# How fast does Wannier interpolation converge?

Wannier interpolation takes a Bloch Hamiltonian known on a coarse mesh of wavevectors and returns it at every wavevector. This guide derives the error of that step in one dimension, first as a bound and then as a rate. At each **Predict** prompt, stop and answer before reading on.

## 1. Conventions

Let $a$ be the lattice constant, $R=na$ a lattice vector with integer $n$, and $\theta=ka$ the dimensionless wavevector. The Hamiltonian $H(\theta)$ in a smooth Wannier gauge has period $2\pi$ and the Fourier series

$$H(\theta)=\sum_{n=-\infty}^{\infty}H_n\,e^{in\theta},\qquad H_n=\frac1{2\pi}\int_{-\pi}^{\pi}H(\theta)\,e^{-in\theta}\,d\theta .$$

Here $H_n$ is the Hamiltonian element $H(R)$ between Wannier functions $n$ cells apart. It may be a number or a matrix; $|\cdot|$ denotes the modulus or the operator norm. The first premise is $\sum_n|H_n|<\infty$.

The mesh has an odd number $N=2M+1$ of points, $\theta_j=2\pi j/N$ with $j=0,\dots,N-1$. The corresponding supercell has length $L=Na$ and contains the lattice vectors with $|n|\le M$. Interpolation consists of two steps:

$$\tilde H_l=\frac1N\sum_{j=0}^{N-1}H(\theta_j)\,e^{-il\theta_j},\qquad H^{(N)}(\theta)=\sum_{l=-M}^{M}\tilde H_l\,e^{il\theta}.$$

## 2. Two sources of error, one bound

**Predict.** The interpolated Hamiltonian omits every $H_n$ with $|n|>M$. Is that the whole error?

It is not, because the retained coefficients are themselves altered. Insert the Fourier series into $\tilde H_l$:

$$\tilde H_l=\sum_n H_n\,\frac1N\sum_{j=0}^{N-1}e^{2\pi i(n-l)j/N}.$$

The average over $j$ is a finite geometric sum. It equals 1 if $n-l$ is a multiple of $N$, and 0 otherwise. Hence

$$\tilde H_l=\sum_{p=-\infty}^{\infty}H_{l+pN}.$$

The mesh folds distant elements back into the supercell. For each integer $n$, let $r(n)$ be the one integer in $\{-M,\dots,M\}$ that differs from $n$ by a multiple of $N$. Then

$$H^{(N)}(\theta)=\sum_n H_n\,e^{ir(n)\theta},$$

and the error is

$$D(\theta)=H^{(N)}(\theta)-H(\theta)=\sum_n H_n\left[e^{ir(n)\theta}-e^{in\theta}\right].$$

For $|n|\le M$ we have $r(n)=n$, so the bracket vanishes. For $|n|>M$ it is a difference of two numbers of modulus 1, so its modulus is at most 2. The triangle inequality gives

$$\boxed{\,|D(\theta)|\le 2\sum_{|n|>M}|H_n|\,}$$

One part of the factor 2 comes from omission, the other from folding.

**Predict.** An upper bound could be far too generous. Can the same expression for $D$ also supply a lower bound?

Let $m=M+1=(N+1)/2$, the first index outside the supercell. The interpolated function contains no harmonic with index $m$, so the coefficient of $e^{im\theta}$ in $D$ is $-H_m$. A Fourier coefficient is an average of the function times a phase, and therefore

$$|H_m|=\left|\frac1{2\pi}\int_{-\pi}^{\pi}D(\theta)e^{-im\theta}d\theta\right|\le\max_\theta|D(\theta)| .$$

The largest error is thus enclosed from both sides:

$$|H_m|\;\le\;\max_\theta|D(\theta)|\;\le\;2\sum_{|n|\ge m}|H_n| .$$

What remains is the decay of $H_n$.

## 3. An isolated band and its branch point

Now take one isolated band, so that $H(\theta)=E(\theta)$ is a number. The further premises are these.

1. $E$ is real for real $\theta$, and $E(-\theta)=E(\theta)$.
2. There are numbers $\kappa'>\kappa>0$ such that $E$ continues analytically and periodically to $0\le\operatorname{Im}\theta\le\kappa'$, except for a vertical cut that starts at $\theta=i\kappa$ and for its periodic copies.
3. Near this cut,
$$E(\theta)=g(\theta)-f(\theta)\sqrt{\kappa+i\theta},$$
with $f$ and $g$ analytic there, the principal square root, and $C=f(i\kappa)\ne0$.

In terms of $k$, the branch point lies at $\operatorname{Im}k=h=\kappa/a$.

By premise 1, $H_n=H_{-n}$, so for $n>0$ we may write

$$H_n=\frac1{2\pi}\int_{-\pi}^{\pi}E(\theta)\,e^{in\theta}\,d\theta .$$

**Predict.** In which direction should the integration path be moved to make the integrand small?

Upward: at $\theta=x+iy$ the phase factor has modulus $e^{-ny}$. Move the path to height $\kappa'$. The two vertical sides at $x=\pm\pi$ cancel by periodicity. The horizontal part at the top is of order $e^{-n\kappa'}$. The path cannot cross the cut, so it descends along the left side to $i\kappa$ and climbs along the right side. The turn around $i\kappa$ contributes nothing as its radius shrinks, because $E$ is bounded there.

On the cut put $\theta=i(\kappa+s)$ with $s>0$. Just to the right, $\kappa+i\theta=-s+i0$, and the square root is $+i\sqrt s$. Just to the left it is $-i\sqrt s$. The regular part $g$ cancels in the difference:

$$E_{\rm right}-E_{\rm left}=-2i\,f\big(i(\kappa+s)\big)\sqrt s .$$

With $d\theta=i\,ds$, the two sides of the cut give

$$H_n=\frac{e^{-n\kappa}}{\pi}\int_0^{\kappa'-\kappa}f\big(i(\kappa+s)\big)\sqrt s\;e^{-ns}\,ds+O(e^{-n\kappa'}).$$

**Predict.** The exponential $e^{-n\kappa}$ is already outside. Which power of $n$ will the remaining integral produce?

The factor $e^{-ns}$ concentrates the integral at $s$ of order $1/n$. There $f=C+O(s)$. Watson's lemma permits us to insert this expansion and extend the upper limit to infinity. The leading integral is

$$\int_0^\infty\sqrt s\,e^{-ns}\,ds=\frac{\Gamma(3/2)}{n^{3/2}}=\frac{\sqrt\pi}{2\,n^{3/2}},$$

and the term of order $s$ is smaller by a factor of order $1/n$. Therefore

$$\boxed{\,H_n=\frac{C}{2\sqrt\pi}\,\frac{e^{-n\kappa}}{n^{3/2}}\left[1+O(1/n)\right]\,}$$

Since $n\kappa=hR$, this is the law $H(R)\propto R^{-3/2}e^{-hR}$. The distance to the branch point sets the exponential, and the square root sets the power.

## 4. From the decay to the convergence rate

**Predict.** The upper bound contains a whole tail of elements. Does summing it change the power $-3/2$?

Write $n=m+j$ and divide the tail by its leading first term:

$$\frac{\sum_{n\ge m}|H_n|}{|C|\,m^{-3/2}e^{-m\kappa}/(2\sqrt\pi)}
=\sum_{j=0}^{\infty}\left(1+\frac jm\right)^{-3/2}e^{-j\kappa}\left[1+O(1/m)\right].$$

Each term is bounded by a constant times $e^{-j\kappa}$, whose sum converges. The limit $m\to\infty$ may then be taken term by term, and the right side tends to $1/(1-e^{-\kappa})$. This is a constant, so the power survives.

Both signs of $n$ contribute equally, which turns the upper bound into $4\sum_{n\ge m}|H_n|$. Since $m=N/2+1/2$,

$$e^{-m\kappa}=e^{-\kappa/2}e^{-\kappa N/2},\qquad m^{-3/2}\sim\left(\frac N2\right)^{-3/2}=\left(\frac{2a}{L}\right)^{3/2}.$$

Use also $e^{-\kappa/2}/(1-e^{-\kappa})=1/[2\sinh(\kappa/2)]$. The upper bound $B$ becomes

$$B\sim\frac{|C|}{\sqrt\pi\,\sinh(\kappa/2)}\left(\frac{2a}{L}\right)^{3/2}e^{-hL/2}.$$

The lower bound becomes

$$|H_m|\sim\frac{|C|\,e^{-\kappa/2}}{2\sqrt\pi}\left(\frac{2a}{L}\right)^{3/2}e^{-hL/2}.$$

Both have the same dependence on $L$. Up to factors that stay between two positive constants, the largest error therefore follows

$$\boxed{\,\max_k|D|\;\propto\;L^{-3/2}\,e^{-hL/2}\,}$$

The exponent contains $L/2$, not $L$, because the first missing element lies half a supercell away.

## 5. A chain in which every quantity can be found

The general result needs $h$. A two-orbital chain supplies it in terms of a band gap.

Each cell holds a p orbital at energy $-\Delta$ and an s orbital at $+\Delta$, with $\Delta>0$. The p orbital points along the chain, so it turns lobes of opposite sign towards its two s neighbours. The hopping is $t>0$ to the s orbital on its right and $-t$ to the one on its left. With orthonormal orbitals and Bloch phases assigned by cell,

$$\mathcal H(\theta)=\begin{pmatrix}-\Delta& t(1-e^{-i\theta})\\ t(1-e^{i\theta})&\Delta\end{pmatrix}.$$

The trace vanishes, and $|1-e^{i\theta}|^2=4\sin^2(\theta/2)$. The two bands are therefore $\pm\sqrt{\Delta^2+4t^2\sin^2(\theta/2)}$. They are closest at $\theta=0$, where the gap is $E_g=2\Delta$. We interpolate the lower band,

$$E(\theta)=-\sqrt{\Delta^2+4t^2\sin^2(\theta/2)} .$$

**Predict.** Where, at complex $\theta$, does this band cease to be analytic?

It does so where the radicand vanishes and the two bands meet. Define $\kappa>0$ by

$$\sinh\frac\kappa2=\frac{\Delta}{2t}=\frac{E_g}{4t}.$$

With $4\sinh^2(\kappa/2)=2\cosh\kappa-2$ and $4\sin^2(\theta/2)=2-2\cos\theta$,

$$E(\theta)=-t\sqrt{2(\cosh\kappa-\cos\theta)} .$$

The radicand has simple zeros at $\theta=\pm i\kappa$, up to multiples of $2\pi$. These are square-root branch points, so

$$h=\frac2a\,\operatorname{arsinh}\frac{E_g}{4t}.$$

At fixed $t$, a larger gap gives a larger $h$ and hence faster convergence.

Next we need $C$. Near $\theta=i\kappa$, the derivative of $-\cos\theta$ is $\sin(i\kappa)=i\sinh\kappa$. Thus $2(\cosh\kappa-\cos\theta)\approx2\sinh\kappa\,(\kappa+i\theta)$, and comparison with premise 3 gives $C=t\sqrt{2\sinh\kappa}$.

For this chain the cut runs to infinity. At height $y$ the band grows as $e^{y/2}$, while the phase factor falls as $e^{-ny}$. The top of the path then contributes nothing for $n\ge1$ when it is moved to infinity. On the cut,

$$f\sqrt s=t\sqrt{2[\cosh(\kappa+s)-\cosh\kappa]}=2t\sqrt{\sinh\frac s2\,\sinh\left(\kappa+\frac s2\right)} ,$$

so that, without a large-$n$ approximation,

$$H_n=\frac{2t}{\pi}e^{-n\kappa}\int_0^\infty e^{-ns}\sqrt{\sinh\frac s2\,\sinh\left(\kappa+\frac s2\right)}\,ds .$$

**Predict.** What sign do these elements have, and how does that help with the tail?

The integrand is positive, so $H_n>0$ for all $n\ge1$. The moduli can be dropped, and the tail is a geometric series under the integral:

$$B=4\sum_{n\ge m}H_n=\frac{8t}{\pi}e^{-m\kappa}\int_0^\infty\frac{e^{-ms}}{1-e^{-\kappa-s}}\sqrt{\sinh\frac s2\,\sinh\left(\kappa+\frac s2\right)}\,ds .$$

The interpolated band can also be evaluated directly. Inserting $\tilde H_l$ into $H^{(N)}$ and summing over $l$ gives

$$E^{(N)}(\theta)=\frac1N\sum_{j=0}^{N-1}E(\theta_j)\,\frac{\sin[N(\theta-\theta_j)/2]}{\sin[(\theta-\theta_j)/2]} ,$$

where the quotient is replaced by its limit $N$ at a mesh point. For odd $N$ the zone boundary $\theta=\pi$ is not a mesh point, so its error is a suitable test.

## 6. Numerical illustration: the gaps of MgO and Ge

Consider two such chains. The first has the gap of MgO at Γ, 7.83 eV (compiled value, Miglio 2020), and its lower band is a model for an O 2p band. The second has the direct gap of Ge, 0.8 eV (compiled value, Waroquiers 2013), and its lower band is a model for a valence band. Both have the assumed hopping $t=$ 2 eV, so that they differ in the gap alone. The mesh has $N=$ 11 points, and the first omitted element is $H_m$ with $m=$ 6.00.

**Predict.** Which chain has the smaller error, and which property of its band decides this?

The formulas of Section 5 give the following values.

| Quantity | Chain with MgO gap | Chain with Ge gap |
|---|---|---|
| $\kappa=ha$ | 1.73 | 0.200 |
| Lower bound on the largest error, $H_m$ (meV) | 0.00295 | 9.36 |
| Error at $\theta=\pi$, modulus (meV) | 0.0104 | 23.5 |
| Upper bound $B$ (meV) | 0.0137 | 113 |
| Added $L/a$ for a tenfold drop of $e^{-hL/2}$ | 2.66 | 23.1 |

The last row follows from $e^{-h\,\delta L/2}=1/10$, which gives $\delta L/a=2\ln10/\kappa$.

In each chain the error at the zone boundary lies between the two bounds. The upper bound for the chain with the MgO gap is below the lower bound for the chain with the Ge gap. On this mesh, the largest error is therefore smaller in the chain with the MgO gap. Its branch point is farther from the real axis by a factor of 8.68, and the added supercell length per tenfold drop is shorter by the same factor. These values belong to the chains with the assumed hopping, not to the three-dimensional crystals.

How quickly does a denser mesh reduce the largest error in each chain? The plot shows the lower bound $H_m$ and the upper bound $B$ against $N$ for gaps of 7.83 eV (MgO) and 0.8 eV (Ge), with $t=$ 2 eV in both; the curves are drawn continuously, but only odd $N$ belong to the meshes used here. Both bounds fall much more steeply for the chain with the MgO gap, so the two chains move further apart as $N$ grows.

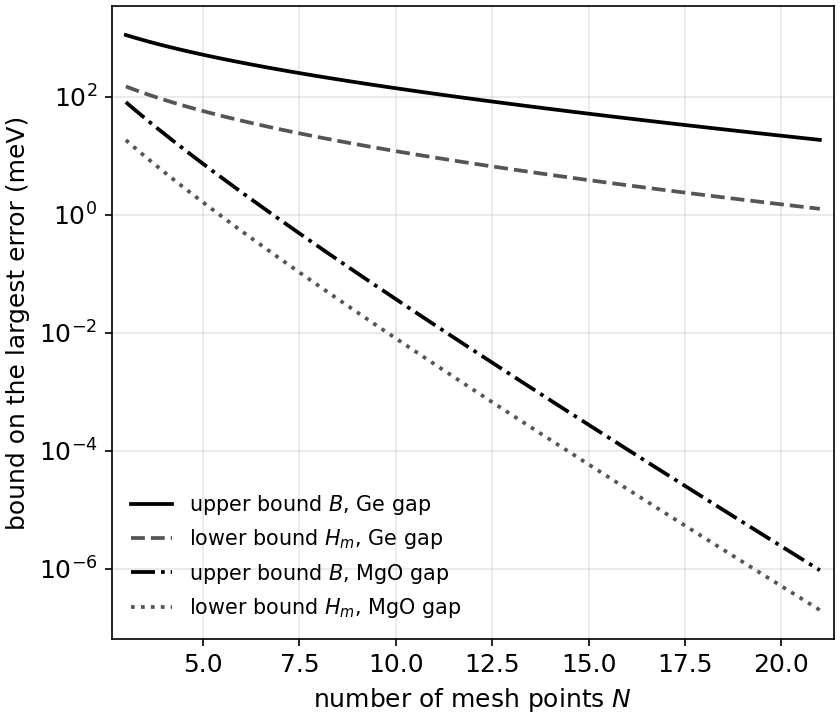

